# Koutecký–Levich separation of kinetics and transport

A cobalt ion that is reduced at a rotating disk must first cross the liquid and then react at the surface. For an irreversible reaction that is first order in the ion, the two steps add as resistances:

$$\frac1i=\frac1{i_k}+\frac1{B\,\omega^{1/2}} .$$

Here $i$ is the current density, $i_k$ is the current density that the reaction would carry if the surface concentration equalled the bulk concentration, and $B\omega^{1/2}$ is the Levich, or transport-limited, current density. The derivation solves the transport problem for an arbitrary surface concentration and then fixes that concentration by the rate law.

## Premises and conventions

The disk lies at $z=0$, and $z$ increases into the liquid. The angular speed $\omega$ is in radians per second, so $\omega=2\pi f$ for $f$ revolutions per second. Cathodic current densities are counted positive. The electrode reaction is

$$\mathrm{Co^{2+}}+2e^-\rightarrow\mathrm{Co},$$

and $n=2$ is the number of electrons per ion. The premises are these.

1. The flow is steady, laminar and incompressible, with constant kinematic viscosity $\nu$. It is the von Kármán flow over an infinite rotating disk, used over the whole area of the electrode. The surface stays flat, and the liquid has no velocity normal to it at $z=0$.
2. The cobalt ion is dilute in an excess of inert sulfate electrolyte. Its migration flux is set to zero, its diffusion coefficient $D$ is constant, and it takes part in no reaction within the liquid.
3. The concentration $c$ is steady and tends to the bulk value $c_b$ far from the disk.
4. Reduction of cobalt ions carries the whole current. Its rate per unit area is $k c_s$, where $c_s=c(0)$ and $k$ has the dimension of a velocity. There is no reverse reaction.
5. The electrode potential relative to the adjacent solution is held fixed. The rate constant $k$ depends on this potential, and has the same value all over the disk and at every rotation rate.

## The flow toward the disk

Let $\zeta=z(\omega/\nu)^{1/2}$ be the dimensionless distance from the disk. In the von Kármán flow the radial velocity is

$$v_r=r\omega F(\zeta),\qquad F(0)=0,$$

and the axial velocity depends on $z$ alone. Write it as

$$v_z=(\nu\omega)^{1/2}H(\zeta),\qquad H(0)=0 .$$

Incompressibility requires

$$\frac1r\frac{\partial(r v_r)}{\partial r}+\frac{\partial v_z}{\partial z}=0 .$$

The first term equals $2\omega F$ and the second equals $\omega H'$. Therefore

$$H'=-2F .$$

The function $F$ is positive for $\zeta>0$, since the disk throws liquid outward. Hence $H$ is negative there: liquid flows toward the disk. Far from the disk $H$ tends to a negative constant.

Two coefficients of $F$ at the wall are needed below. The first is $a=F'(0)$, for which the solution of von Kármán's equations gives $a=0.51023$. The second follows from the radial momentum equation, in which the pressure of this flow has no radial gradient:

$$v_r\frac{\partial v_r}{\partial r}+v_z\frac{\partial v_r}{\partial z}-\frac{v_\theta^2}{r}=\nu\frac{\partial^2v_r}{\partial z^2}.$$

At the wall $v_r=v_z=0$ and $v_\theta=r\omega$. The left side is then $-r\omega^2$, while the right side is $r\omega^2F''(0)$. Thus $F''(0)=-1$, and

$$F=a\zeta-\tfrac12\zeta^2+O(\zeta^3).$$

Integration of $H'=-2F$ from the wall gives

$$H=-a\zeta^2+\tfrac13\zeta^3+O(\zeta^4).$$

In dimensional form, the leading term is $v_z=-a\,\omega^{3/2}\nu^{-1/2}z^2$.

## The concentration profile

Under premises 2 and 3, convection and diffusion balance:

$$v_r\frac{\partial c}{\partial r}+v_z\frac{\partial c}{\partial z}
=D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{\partial^2c}{\partial z^2}\right].$$

Neither $v_z$ nor the boundary conditions depend on $r$. A concentration that depends on $z$ alone therefore satisfies the problem, and the radial terms vanish. The surface concentration and the current density are then uniform over the disk.

In terms of $\zeta$, the remaining convective term is $\omega H\,dc/d\zeta$ and the diffusive term is $(D\omega/\nu)\,d^2c/d\zeta^2$. With the Schmidt number $\mathrm{Sc}=\nu/D$, the balance becomes

$$\frac{d^2c}{d\zeta^2}=\mathrm{Sc}\,H(\zeta)\frac{dc}{d\zeta}.$$

This is a first-order linear equation for the gradient. Multiplication by the integrating factor $\exp[-\mathrm{Sc}\int_0^\zeta H\,d\zeta']$ makes it a total derivative, so that

$$\frac{dc}{d\zeta}=\left.\frac{dc}{d\zeta}\right|_0
\exp\left[\mathrm{Sc}\int_0^\zeta H(\zeta')\,d\zeta'\right].$$

A second integration, from the surface to the bulk, gives

$$c_b-c_s=\left.\frac{dc}{d\zeta}\right|_0\Phi(\mathrm{Sc}),\qquad
\Phi(\mathrm{Sc})=\int_0^\infty
\exp\left[\mathrm{Sc}\int_0^\zeta H(\zeta')\,d\zeta'\right]d\zeta .$$

The integral converges because $H$ tends to a negative constant, which makes the integrand decay exponentially.

Now define the diffusion-layer thickness $\delta$ by the surface gradient:

$$\left.\frac{dc}{dz}\right|_0=\frac{c_b-c_s}{\delta}.$$

Since $dc/dz=(\omega/\nu)^{1/2}dc/d\zeta$, the thickness is

$$\delta=\left(\frac{\nu}{\omega}\right)^{1/2}\Phi(\mathrm{Sc}).$$

Two properties matter for the separation. First, $\delta$ does not contain $c_s$ or $k$, because the transport equation is linear in $c$. Second, $\delta$ is proportional to $\omega^{-1/2}$ at any fixed Schmidt number, because $\Phi$ does not contain $\omega$.

## The Levich current

The coefficient of proportionality follows from $\Phi$ at large Schmidt number. The exponent in $\Phi$ is zero at the wall and decreases away from it, so the region near the wall determines the integral as $\mathrm{Sc}\to\infty$. There

$$\mathrm{Sc}\int_0^\zeta H\,d\zeta'
=-\frac{a\,\mathrm{Sc}}3\zeta^3+\frac{\mathrm{Sc}}{12}\zeta^4+O(\mathrm{Sc}\,\zeta^5).$$

Substitute $\zeta=(3/(a\,\mathrm{Sc}))^{1/3}s$. The first term becomes $-s^3$, and the second becomes $\varepsilon s^4$ with

$$\varepsilon=\frac1{12}\left(\frac3a\right)^{4/3}\mathrm{Sc}^{-1/3}.$$

The next term is of order $\mathrm{Sc}^{-2/3}$. Laplace's method permits expansion of the exponential in these small terms:

$$\Phi=\left(\frac3{a\,\mathrm{Sc}}\right)^{1/3}
\left[\int_0^\infty e^{-s^3}ds+\varepsilon\int_0^\infty s^4e^{-s^3}ds
+O(\mathrm{Sc}^{-2/3})\right].$$

With $t=s^3$, both integrals become gamma functions:

$$\int_0^\infty e^{-s^3}ds=\tfrac13\Gamma(\tfrac13)=\Gamma(\tfrac43),
\qquad
\int_0^\infty s^4e^{-s^3}ds=\tfrac13\Gamma(\tfrac53).$$

Consequently,

$$\Phi=\kappa\,\mathrm{Sc}^{-1/3}\left[1+\lambda\,\mathrm{Sc}^{-1/3}+O(\mathrm{Sc}^{-2/3})\right],$$

where

$$\kappa=\Gamma(\tfrac43)\left(\frac3a\right)^{1/3},\qquad
\lambda=\frac{\Gamma(5/3)}{36\,\Gamma(4/3)}\left(\frac3a\right)^{4/3}.$$

Their values are $\kappa=1.61$ and $\lambda=0.298$. To leading order the thickness is

$$\delta=\kappa\,D^{1/3}\nu^{1/6}\omega^{-1/2}.$$

At the surface the normal velocity is zero, so the flux of ions into the electrode is purely diffusive. Faraday's law gives

$$i=nFD\left.\frac{dc}{dz}\right|_0=\frac{nFD(c_b-c_s)}{\delta},$$

where $F$ without an argument is the Faraday constant. For given $\delta$, the largest cathodic current density corresponds to $c_s=0$. It is the Levich current density

$$i_L=\frac{nFDc_b}{\delta}=B\omega^{1/2},\qquad
B=\frac{nFc_bD^{2/3}\nu^{-1/6}}{\kappa}.$$

The numerical prefactor $1/\kappa$ is $0.620$ when $\omega$ is in radians per second. The expression for $i$ can now be written as

$$\frac{c_s}{c_b}=1-\frac{i}{i_L}.$$

## Joining transport to the reaction

The rate law of premise 4 gives a second expression for the same current density:

$$i=nFkc_s .$$

The kinetic current density is this expression evaluated at the bulk concentration,

$$i_k=nFkc_b .$$

Division gives $i/i_k=c_s/c_b$. Equating this with the transport result eliminates the unknown surface concentration:

$$\frac{i}{i_k}=1-\frac{i}{i_L}.$$

Division by $i$, which is positive for $k>0$, yields

$$\boxed{\frac1i=\frac1{i_k}+\frac1{i_L}
=\frac1{i_k}+\frac1{B\omega^{1/2}}}$$

In terms of rate constants the result reads

$$\frac{nFc_b}{i}=\frac1k+\frac{\delta}{D}.$$

The first term is the resistance of the reaction and the second is the resistance of the diffusion layer. The same flux passes through both, so they add.

At fixed potential, a plot of $1/i$ against $\omega^{-1/2}$ is a straight line. Its intercept is $1/i_k$, from which

$$k=\frac{i_k}{nFc_b}.$$

Its slope is $1/B$, from which $D$ follows when $\nu$ and $c_b$ are known. A change of potential alters $k$ but not $B$. Lines taken at different potentials in the same bath are therefore parallel.

The intercept does not depend on the large-Schmidt expansion. The full function $\Phi$ preserves the factor $\omega^{-1/2}$ and changes the slope alone. The first correction multiplies the leading-order slope by $1+\lambda\,\mathrm{Sc}^{-1/3}$.

## Where first order and irreversibility enter

**Reaction order.** Suppose that the rate were proportional to $c_s^2$, with $i_k$ again defined at the bulk concentration. Then

$$\frac{i}{i_k}=\left(1-\frac{i}{i_L}\right)^2 .$$

Let $x=i_k/i_L$ and $y=i_k/i$. The equation becomes $y=(y-x)^2$, whose roots are $y=x+\frac12\pm(x+\frac14)^{1/2}$. A nonnegative surface concentration requires $i\le i_L$, or $y\ge x$, which selects the upper sign for $x>0$:

$$\frac{i_k}{i}=\frac12+x+\left(x+\frac14\right)^{1/2}.$$

At fixed potential $x$ is proportional to $\omega^{-1/2}$, so the plot is curved. The square root is concave, and a tangent drawn at any $x>0$ meets the axis $x=0$ above the true value $1$. Linear extrapolation along that tangent would underestimate $i_k$. First-order kinetics removes this curvature.

**Reverse reaction.** Suppose instead that cobalt also dissolves, with an anodic partial current density $i_a$ that does not depend on $c_s$. The net current density is

$$i=i_k\left(1-\frac{i}{i_L}\right)-i_a .$$

For $i_k>i_a$, collecting the terms in $i$ and inverting gives

$$\frac1i=\frac1{i_k-i_a}+\frac{i_k}{i_k-i_a}\,\frac1{i_L}.$$

The plot is still straight, but its intercept gives the net kinetic current density and its slope depends on potential. Setting $i_a=0$, as irreversibility requires, restores the boxed result.

## Illustration: cobalt deposition from a dilute sulfate bath

Consider a model bath with a bulk $\mathrm{Co^{2+}}$ concentration of $5$ mol m$^{-3}$ in an excess of inert sulfate. Its assumed kinematic viscosity is $10^{-6}$ m$^2$ s$^{-1}$. At one fixed potential, four made-up readings of the cobalt current density are given in the second column of the table. The task is to find $k$ and $D$.

Choose the reference speed $\omega_r=160$ rad s$^{-1}$ and define $x=(\omega_r/\omega)^{1/2}$. The Koutecký–Levich equation becomes

$$\frac1i=\frac1{i_k}+\frac{x}{i_{L,r}},\qquad i_{L,r}=B\omega_r^{1/2}.$$

With $y=1/i$ and $N=4$ readings, the unweighted least-squares slope $m$ and intercept $q$ are

$$m=\frac{N\sum xy-\sum x\sum y}{N\sum x^2-(\sum x)^2},\qquad
q=\frac{\sum y-m\sum x}{N}.$$

The fit gives

$$i_k=\frac1q=48.4\ \mathrm{A\,m^{-2}},\qquad
i_{L,r}=\frac1m=59.5\ \mathrm{A\,m^{-2}}.$$

| $\omega$ (rad s$^{-1}$) | reading $i$ (A m$^{-2}$) | $x$ | fitted $i$ (A m$^{-2}$) | $c_s/c_b=i/i_k$ from fit |
|---|---|---|---|---|
| 40 | 18.4 | 2 | 18.4 | 0.381 |
| 90 | 23.3 | 1.33 | 23.2 | 0.480 |
| 160 | 26.6 | 1 | 26.7 | 0.552 |
| 250 | 29.3 | 0.800 | 29.3 | 0.606 |

Each fitted value lies within 1% of its reading. The rate constant follows from the intercept:

$$k=\frac{i_k}{2Fc_b}=5.01 × 10⁻⁵\ \mathrm{m\,s^{-1}}.$$

The slope gives

$$B=\frac{i_{L,r}}{\omega_r^{1/2}}=4.70\ \mathrm{A\,m^{-2}\,s^{1/2}} .$$

Solving the leading-order Levich expression for the diffusion coefficient gives

$$D=\nu\left[\frac{\kappa\,i_{L,r}}{2Fc_b(\nu\omega_r)^{1/2}}\right]^{3/2}
=6.97 × 10⁻¹⁰\ \mathrm{m^2\,s^{-1}} .$$

The corresponding Schmidt number is $1440$, and the diffusion layer at $\omega_r$ is $1.13 \times 10^{-5}$ m thick. The first correction to the slope, $\lambda\,\mathrm{Sc}^{-1/3}$, amounts to $2.6$%. For the same measured slope, it raises the inferred $D$ by $4.0$% to first order and leaves $k$ unchanged.

$x=(\omega_r/\omega)^{1/2}$ runs along the horizontal axis of the plot and $1/i$ along the vertical one, with the potential and $c_b=5$ mol m$^{-3}$ held fixed. The four readings lie close to the fitted line, which meets the axis $x=0$ at $1/i_k=0.0207$ m$^2$ A$^{-1}$ and is parallel to the line for transport alone. That second line crosses the level $1/i_k$ at $x=1.23$, where the two resistances are equal.

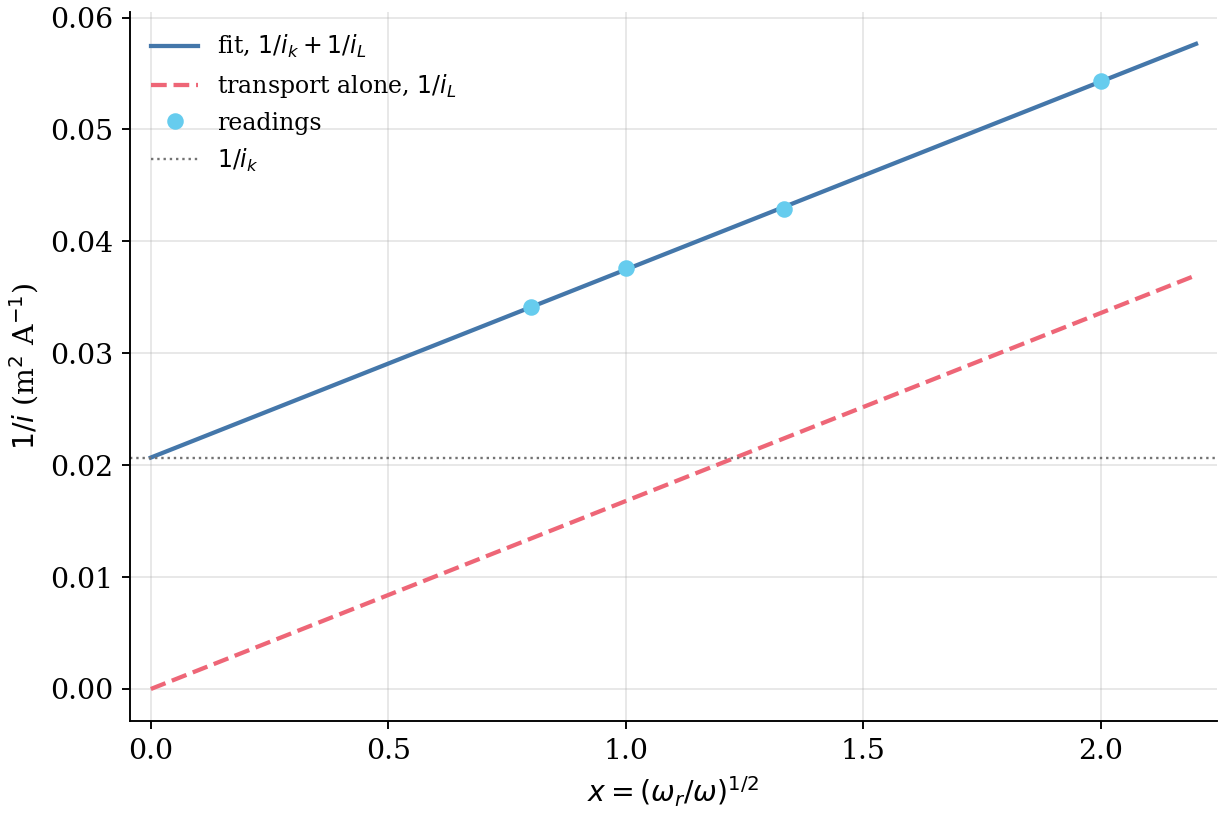

Reaction and transport offer equal resistance when $i_L=i_k$, which occurs at

$$\omega=\left(\frac{i_k}{B}\right)^2=106\ \mathrm{rad\,s^{-1}} .$$

At the highest speed in the table the reading is still $0.606$ of $i_k$. Taking that reading itself as the kinetic current density would underestimate $k$ by the same factor; the intercept removes the transport resistance that remains. These values of $k$ and $D$ belong to the model bath, since they rest on made-up readings and, for $D$, on the assumed viscosity.